# Chirp signal against energy rescaling in attosecond streaking

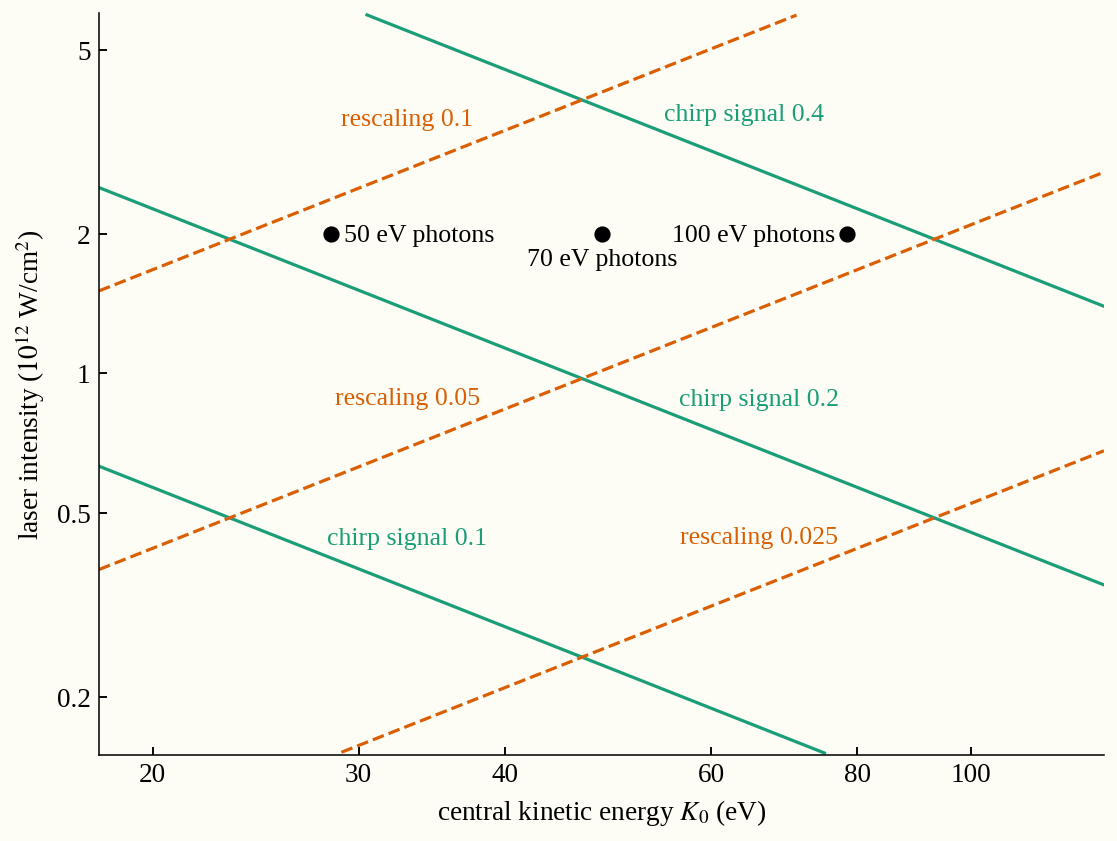

An attosecond pulse frees electrons from neon while an 800 nm laser field pushes them. If the pulse is chirped, the electron spectrum widens for one sign of the field and narrows for the other. The solid lines give the largest fractional width change of this kind, from a first-order estimate for a group-delay dispersion of 12000 as².

The dashed lines give the cost of a common shortcut in pulse retrieval, which treats all electrons as if they had the central momentum. This neglects a fractional stretching of the energy axis, and the lines show its peak value.

Where a solid line meets a dashed one, both quantities are known from the labels. Six of the seven crossings read:

| $K_0$ (eV) | Intensity ($10^{12}$ W/cm²) | Chirp signal | Rescaling | Signal / rescaling |
|---:|---:|---:|---:|---:|
| 23 | 0.5 | 0.1 | 0.05 | 2 |
| 23 | 1.9 | 0.2 | 0.1 | 2 |
| 47 | 0.24 | 0.1 | 0.025 | 4 |
| 47 | 3.9 | 0.4 | 0.1 | 4 |
| 93 | 0.5 | 0.2 | 0.025 | 8 |
| 93 | 1.9 | 0.4 | 0.05 | 8 |

The seventh, near the middle of the figure, is left for you to read and divide.

## What the last column shows

The ratio isn't plotted, yet it is the same for all crossings that stand above one another. At 47 eV the intensity changes about sixteenfold between the two rows; signal and rescaling both change fourfold, and their ratio stays put. Turning down the laser weakens the unwanted effect and the wanted one alike.

Between columns, the ratio doubles whenever $K_0$ doubles. The signal grows as momentum times laser strength, the rescaling as laser strength divided by momentum. Their ratio therefore goes as momentum squared, which means kinetic energy:

$$\frac{\text{signal}}{\text{rescaling}}\approx\frac{K_0}{11.6\ \text{eV}}$$

## Using it away from the crossings

The black dots mark three photon energies at one intensity. The right-hand dot lies at about 78 eV, so its ratio is $78/11.6\approx6.7$. Drop a line from the left-hand dot to the energy axis and the same division tells you how much of that advantage is lost with 50 eV photons.

The rule also reaches pulses that aren't drawn. Halve the dispersion and every solid-line label halves, while the dashed labels stay. To recover the ratio of 6.7, $K_0$ must double to about 156 eV. Adding neon's ionization energy of roughly 22 eV gives photons of about 180 eV.

The ratio is a guide for choosing conditions, not an error bar on the retrieved chirp: the two effects peak at different delays between pulse and laser, and much of the rescaling cancels in the retrieved pulse when the scan covers both signs of the laser's vector potential about equally.